A geodesic between occupied subspaces turns each of several occupied orbitals toward its own virtual partner, pair $i$ at the constant rate $\sigma_i$. With $\sum_i\sigma_i^2=1$, the parameter $t$ is the length travelled. The shortest distance back to the start is $d=\sqrt{\sum_i\theta_i^2}$, where the principal angle $\theta_i$ equals $\sigma_it$ up to $\pi/2$ and then folds back. The geodesic therefore stops being the shortest path when its fastest pair completes a quarter turn, at $t=\pi/(2\sigma_1)$. Does travelling further then bring us closer to the start?

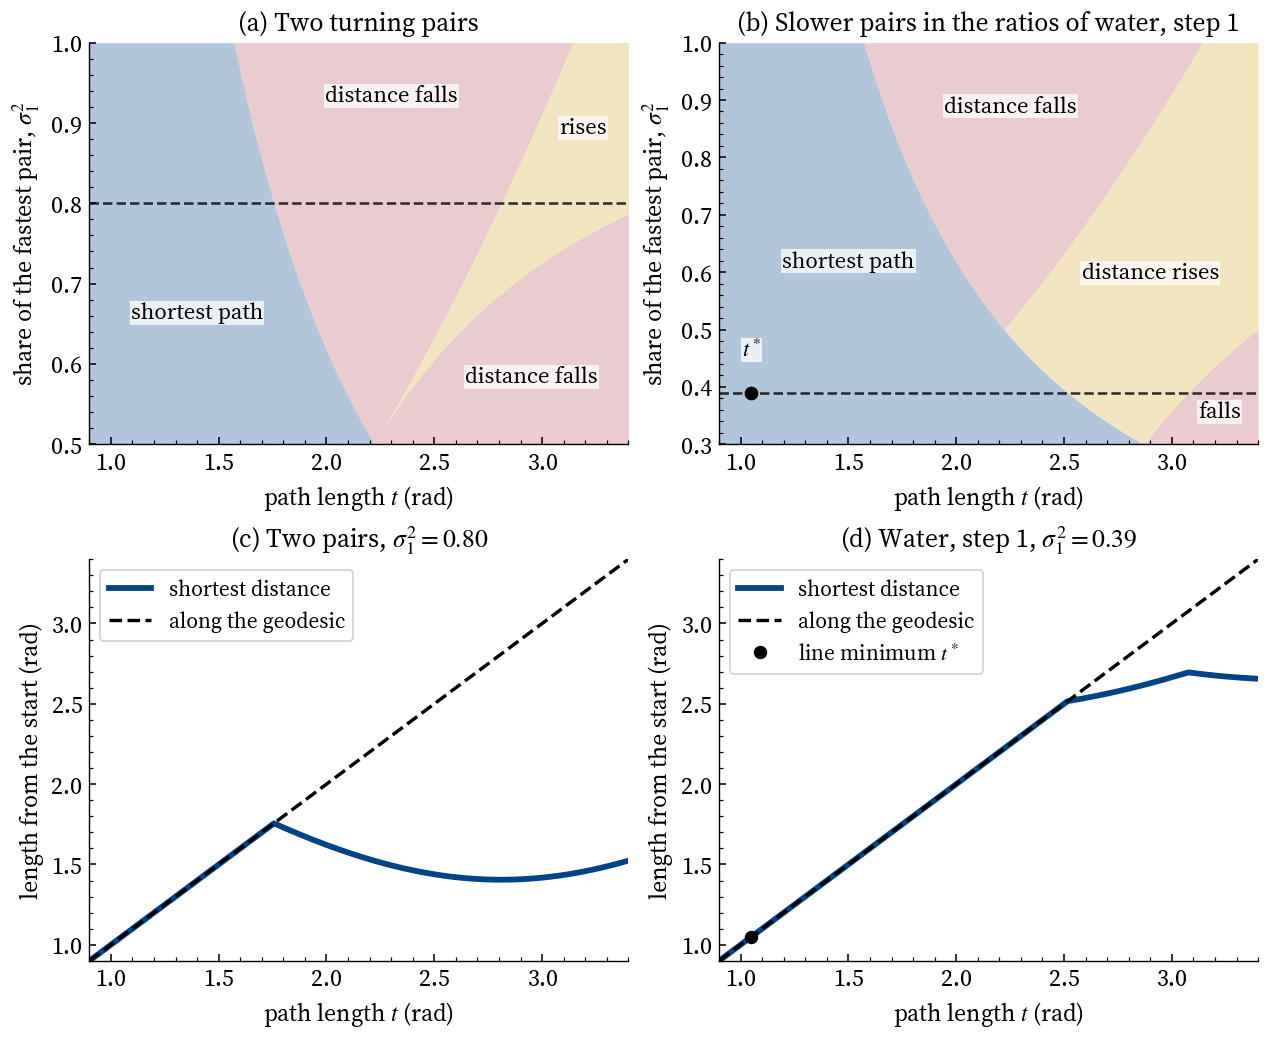

Compare the first kinks in the two lower panels. In (c) the solid curve turns downward. In (d) it leaves the dashed line but keeps climbing: the path is no longer the shortest, yet it still leads away from the start.

The rates decide which happens. Differentiating $d^2$ gives $d\,\dot d=\sum_i\theta_i\dot\theta_i$. At the first kink every angle is still $\sigma_it$ and $d=t$, so pair $i$ contributes $\sigma_i^2$ to the slope $\dot d$. Just beyond it, the angle of the fastest pair shrinks while the others grow, and its contribution changes sign:

$$\dot d=(1-\sigma_1^2)-\sigma_1^2=1-2\sigma_1^2 .$$

For (c) this is $1-1.60=-0.60$; for (d) it is $1-0.78=+0.22$. The distance falls at once only if the fastest pair holds more than half of the squared speed.

That threshold is the point in (b) where blue, pink and yellow meet, at a share of 0.5. Above it, the blue region gives way to pink; below it, to yellow. Panel (a) hides the second case, because the faster of two pairs can never hold less than half. Intuition trained on two pairs, or on a great circle, where a single pair turns, would miss it.

The dashed line in (b) belongs to the first steepest-descent step of a restricted Hartree–Fock calculation on water in the 6-31G basis, started from the eigenvectors of the one-electron Hamiltonian. The rest of the map varies the share of the fastest pair and keeps the slower ones in the ratios of that step. Along the dashed line the distance begins to fall only near $t=3.1$, when the second pair also passes its quarter turn. A program that waited for a falling distance would notice the loss of the shortest path about 0.6 rad late; the reliable test is $\sigma_1t>\pi/2$. The actual line minimum, the black dot, raises no such alarm: it lies at less than half the length to the first kink.